# Chlorine mixing during the removal of one germanium layer

**Student:** A beam of $\mathrm{Kr^+}$ at 200 eV etches germanium. Some chlorine already sits below the surface. I want to know how far the collision cascades smear it out while one layer comes off. Surely that depends on how hard I drive the beam?

**Lecturer:** It depends on ions spent per layer, and that number is set by the yield. The claim is

$$\Delta\sigma^2=\frac{2}{5}\,\frac{F\,a\,R^2}{Y E_d},\qquad w=\sqrt{\Delta\sigma^2}.$$

Here $\Delta\sigma^2$ is the increase in the variance of chlorine depth, and $w$ is the mixing width. The removed thickness is $a$. The yield $Y$ counts target atoms removed per incident ion, whatever molecule carries them away. The damage energy deposited per ion and per unit depth is $F$, and $E_d$ is the displacement energy.

**Student:** And $R$ is the length of a jump?

**Lecturer:** Its depth part. If a displaced atom moves by $x$ along the inward surface normal, then $R^2=\langle x^2\rangle$. For jumps with isotropic directions and mean-square length $\ell^2$ in three dimensions, the three components share $\ell^2$ equally, so $R^2=\ell^2/3$.

**Student:** Where does the two fifths come from?

**Lecturer:** From the Norgett–Robinson–Torrens rule. A damage energy $T\ge 5E_d/2$ produces

$$N_d=\frac{4}{5}\,\frac{T}{2E_d}=\frac{2T}{5E_d}$$

displacements. We distribute them in depth in proportion to the deposited energy, so one ion makes $2F/(5E_d)$ displacements per unit depth.

**Student:** That counts displaced germanium. I asked about chlorine.

**Lecturer:** Then we need a premise: the chlorine is dilute, and a chlorine atom has the same displacement probability as a host atom. Its mean-square depth jump is $R^2$. We also take $F$, the atomic density $n$ and the jump distribution as uniform wherever the chlorine goes, and the chlorine stays below the receding surface. Thermal diffusion is left out until we add it explicitly.

## First derivation: follow one atom

**Student:** Start with a single chlorine atom, then. I don't trust profiles yet.

**Lecturer:** Let $\Phi$ be the number of ions per unit surface area. Per unit volume they make $2F\Phi/(5E_d)$ displacements. Divide by the $n$ atoms in that volume, and each atom has undergone on average

$$\kappa\Phi,\qquad \kappa=\frac{2F}{5nE_d}$$

displacements. The quantity $\kappa$ is an area.

**Student:** How many ions does the layer cost?

**Lecturer:** A layer of thickness $a$ contains $na$ atoms per unit area. Each ion removes $Y$ of them, so

$$\Phi_a=\frac{na}{Y}.$$

The mean number of jumps per atom during the removal is therefore

$$\mu=\kappa\Phi_a=\frac{2F}{5nE_d}\,\frac{na}{Y}=\frac{2Fa}{5YE_d}.$$

The density cancels: a denser target needs more ions per layer, but each ion's displacements are shared among more atoms.

**Student:** A mean number of jumps is still not a width.

**Lecturer:** Let the atom make $K$ jumps $x_1,\dots,x_K$. Its net displacement is $S=x_1+\dots+x_K$. Assume that the jumps have zero mean, are mutually independent, and have lengths independent of $K$. For a fixed $K$,

$$\langle S^2\rangle_K=\sum_{i=1}^{K}\langle x_i^2\rangle+\sum_{i\ne j}\langle x_i\rangle\langle x_j\rangle=KR^2.$$

The cross terms vanish because each mean is zero. Now average over the number of jumps, with $P_K$ the probability of $K$:

$$\langle S^2\rangle=\sum_{K=0}^{\infty}P_K\,KR^2=\mu R^2.$$

**Student:** You never told me what $P_K$ is.

**Lecturer:** This route needs its mean alone. Since $\langle S\rangle=0$, the variance of $S$ is $\mu R^2$. The net displacement is independent of the starting depth, so this variance adds to that of the starting profile:

$$\Delta\sigma^2=\mu R^2=\frac{2FaR^2}{5YE_d}.$$

That completes the first derivation.

## Second derivation: count crossings of a plane

**Student:** You assumed that inward and outward jumps balance. An ion beam has a direction. Why should the atoms respect your symmetry?

**Lecturer:** Let's drop it, and drop the bookkeeping of individual paths too. Use the removed thickness $s$ as the clock. Removing a further $ds$ takes $n\,ds/Y$ ions per unit area. These deposit a damage energy $Fn\,ds/Y$ per unit volume and make

$$\frac{2Fn}{5YE_d}\,ds$$

displacements in that volume. Each atom's share is $\lambda\,ds$, with

$$\lambda=\frac{2F}{5YE_d}.$$

This is a number of displacements per atom and per unit removed thickness.

**Student:** Now the chlorine profile?

**Lecturer:** Let $c(z,s)$ be its concentration, with depth $z$ measured in a frame fixed to the remaining solid. Let $w_x(x)$ be the normalised distribution of depth jumps, with mean $\bar x$ and mean square $R^2$. The net number of chlorine atoms crossing the plane $z$ inward, per unit area and unit removed thickness, is

$$j(z)=\lambda\int w_x(x)\left[\int_0^x c(z-u)\,du\right]dx.$$

**Student:** Does that give the correct sign for outward jumps?

**Lecturer:** Yes. For $x>0$, the inner integral collects atoms between $z-x$ and $z$, which cross inward. For $x<0$, it is minus the amount between $z$ and $z+|x|$, which crosses outward. Conservation then requires

$$\frac{\partial c}{\partial s}=-\frac{\partial j}{\partial z}.$$

**Student:** This is where you replace the integral by a gradient and call it diffusion.

**Lecturer:** No gradient expansion is needed. Define the amount per unit area and the first two moments by

$$N=\int c\,dz,\qquad m=\frac1N\int zc\,dz,\qquad q=\frac1N\int z^2c\,dz.$$

Multiply the conservation law by $z$ or $z^2$ and integrate by parts. The profile and its current vanish at the edges of the region, so

$$N\frac{dm}{ds}=\int j\,dz,\qquad N\frac{dq}{ds}=2\int zj\,dz.$$

**Student:** The first integral is easy: shift the depth variable, and each jump contributes $Nx$.

**Lecturer:** Right, so $dm/ds=\lambda\bar x$. For the second, the same shift gives

$$\int 2z\,c(z-u)\,dz=2N(m+u).$$

Then integrate over $u$:

$$\int_0^x2(m+u)\,du=2mx+x^2.$$

Averaging over jumps yields

$$\frac{dq}{ds}=\lambda\left(R^2+2m\bar x\right).$$

The variance is $\sigma^2=q-m^2$, and hence

$$\frac{d\sigma^2}{ds}=\lambda\left(R^2+2m\bar x\right)-2m\lambda\bar x=\lambda R^2.$$

**Student:** The drift has cancelled.

**Lecturer:** From the growth of the variance, yes. The mean depth still drifts. Integrating from $s=0$ to $s=a$ gives

$$\Delta\sigma^2=\lambda aR^2=\frac{2FaR^2}{5YE_d}.$$

That completes the second derivation.

**Student:** But depth should be measured from the surface, and the surface moved.

**Lecturer:** Depth below the current surface is $z-s$. At a given $s$, this subtracts the same number from every chlorine depth. It changes the mean and leaves the variance alone.

## Does a stronger beam mix more?

**Student:** Ten times the ion flux means ten times as many displacements per second. I still say it mixes more.

**Lecturer:** Per second, yes. Per layer, follow the time. With an ion flux $J$, the layer takes

$$t_a=\frac{na}{YJ}.$$

Each atom is displaced at the rate $\kappa J$. The product is

$$\kappa J\,t_a=\frac{\kappa na}{Y}=\mu,$$

and $J$ has gone. At fixed $Y$, $F$, $E_d$ and $R$, the mixing variance per layer is independent of ion flux.

**Student:** What if changing the flux changes the supply of chlorine per ion, and that changes the yield?

**Lecturer:** Then $Y$ is not fixed, and the result changes through $Y$. With the other parameters held, twice the yield gives half the variance.

**Student:** And if the chlorine also diffuses thermally?

**Lecturer:** Add an independent thermal diffusivity $D_T$, constant in depth and time. Diffusion contributes $2D_Tt_a$ to the variance, so

$$\Delta\sigma^2_{\rm total}=\mu R^2+\frac{2D_Tna}{YJ}.$$

The second term falls as the flux rises.

## Put in some numbers

**Student:** Give me a width, not another symbol.

**Lecturer:** We use a model germanium-like target. Its assumed parameters are:

- layer thickness $a=$ 0.14 nm and atomic density $n=$ 4.5 × 10²² cm⁻³;
- yield $Y=$ 1.5 and displacement energy $E_d=$ 15 eV;
- depth jumps of $+R$ or $-R$ with equal probability, where $R=$ 0.5 nm;
- uniform energy deposition over a depth $L=$ 2.5 nm below the current surface.

The model also counts the whole 200 eV as damage energy. The results belong to this model and are not measured properties of germanium.

**Student:** So $F$ is the ion energy divided by $L$?

**Lecturer:** Yes, $F=$ 80 eV/nm. The energy also satisfies the condition of the displacement rule, whose threshold is $5E_d/2=$ 37.5 eV. Removing the layer takes 4.20 × 10¹⁴ ions/cm², and

$$\mu=\frac{2Fa}{5YE_d}$$

equals 0.199 jumps per atom. The added variance is 0.0498 nm², so the mixing width is $w=$ 0.223 nm.

**Student:** Less than one jump per atom, yet the width exceeds the layer thickness. That looks impossible.

**Lecturer:** The width is a root-mean-square over all the chlorine, including atoms that never move. If jumps occur independently at a constant rate per unit fluence, their number follows a Poisson distribution. The fraction with no jump is $e^{-\mu}$, here 81.9 per cent. A few atoms make jumps longer than the layer is thick, and they supply the variance. An initially sharp chlorine sheet keeps a sharp unmoved part, so its profile after one layer is not a Gaussian.

**Student:** When does removal catch up with mixing?

**Lecturer:** Write the result as $w^2=ba$, with

$$b=\frac{2FR^2}{5YE_d}.$$

The length $b$ is 0.356 nm here. Setting $w=a$ gives $a=b$. Under the same premises, the mixing width exceeds the removed thickness for $a<b$ and is smaller for $a>b$.

**Student:** Show me the flux independence in the same model.

**Lecturer:** Choose two ion fluxes:

| Ion flux (cm⁻² s⁻¹) | Time per layer (s) | Jumps per atom per second | Width per layer (nm) |
|---|---|---|---|
| 10¹⁵ | 0.420 | 0.474 | 0.223 |
| 10¹⁶ | 0.0420 | 4.74 | 0.223 |

At the first flux, thermal diffusion would match the cascade contribution if $D_T=\Delta\sigma^2/(2t_a)$, which is 5.93 × 10⁻¹⁶ cm²/s. At the second flux, the matching diffusivity is 5.93 × 10⁻¹⁵ cm²/s.

The plot below shows the variance added per layer against ion flux, with $D_T$ fixed at 5.93 × 10⁻¹⁶ cm²/s and $a$, $n$, $Y$, $F$, $E_d$ and $R$ at their model values. The cascade contribution stays flat while the thermal one falls as $1/J$, and the two cross at the first flux in the table. Thermal diffusion dominates the total at lower flux, and at higher flux the total approaches the cascade value.

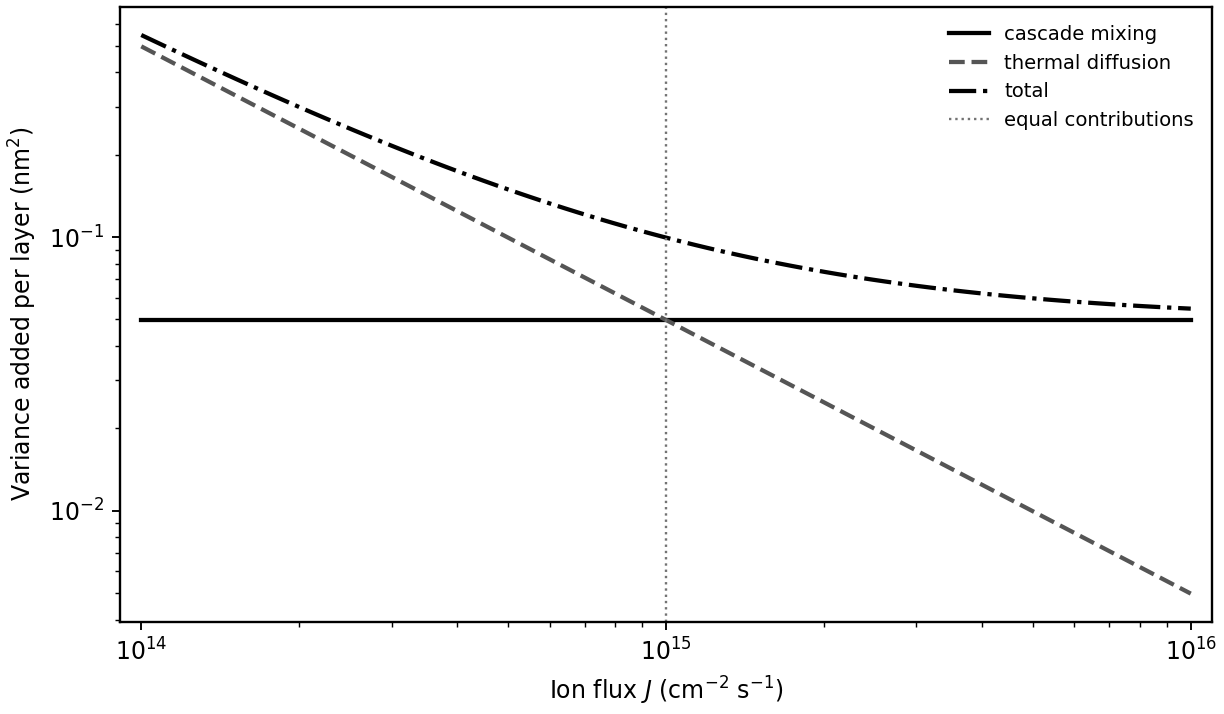

**Student:** One more objection. Your energy deposition stops at depth $L$, but both derivations used a uniform region.

**Lecturer:** Start a thin chlorine sheet at depth $L/2$. After at most two jumps, an atom lies between $L/2-2R$ and $L/2+2R$. With our parameters, this interval stays below the receding surface and inside the energy-deposition region throughout the removal. Paths with fewer than three jumps are therefore the same as in a uniform region.

**Student:** And the remaining paths?

**Lecturer:** Their share of the uniform-region variance is

$$\frac1\mu\sum_{K=3}^{\infty}K\frac{e^{-\mu}\mu^K}{K!}
=\sum_{K=2}^{\infty}\frac{e^{-\mu}\mu^K}{K!}
=1-e^{-\mu}(1+\mu).$$

That is 1.74 per cent. Paths with fewer than three jumps carry the other 98.3 per cent. The quoted width is the uniform-region result.

## What each route assumes

**Student:** Are these really two derivations? Both contain a jump rate and $R^2$.

**Lecturer:** They share the physical input: the displacement rule, the yield, uniform conditions, and equal displacement probabilities for chlorine and host atoms. They differ in what they require of the jumps.

| Requirement | Following one atom | Counting plane crossings |
|---|---|---|
| Mean depth jump | Zero | Any finite value |
| Number of jumps | Any distribution with mean $\mu$, independent of jump lengths | Generated by a rate $\lambda$ that is the same for every atom, whatever its history |
| Successive jumps | Independent | Each drawn from $w_x$, whatever the history |
| Quantity followed | Net displacement of an atom | Mean concentration profile |

**Student:** Suppose the jumps do lean inward. Can I repair the first route?

**Lecturer:** Keep independent jumps, but allow a mean $\bar x$. For fixed $K$, the mean displacement is $K\bar x$ and its variance is $K(R^2-\bar x^2)$. The law of total variance gives

$$\operatorname{Var}(S)=\mu(R^2-\bar x^2)+\operatorname{Var}(K)\,\bar x^2.$$

For Poisson counts, $\operatorname{Var}(K)=\mu$, and the expression returns to $\mu R^2$.

**Student:** And if every atom made the same number of jumps?

**Lecturer:** Then $\operatorname{Var}(K)=0$, and the variance would be $\mu(R^2-\bar x^2)$. A nonzero drift would reduce it below our result. The second route excludes that case because its constant, history-independent rate produces Poisson counts.

**Student:** So I may give up symmetric jumps or Poisson counts, but not both without another calculation.

**Lecturer:** Yes. With either premise in place, along with the shared ones, one removed layer adds

$$\boxed{\Delta\sigma^2=\frac{2FaR^2}{5YE_d}}$$

to the chlorine depth variance.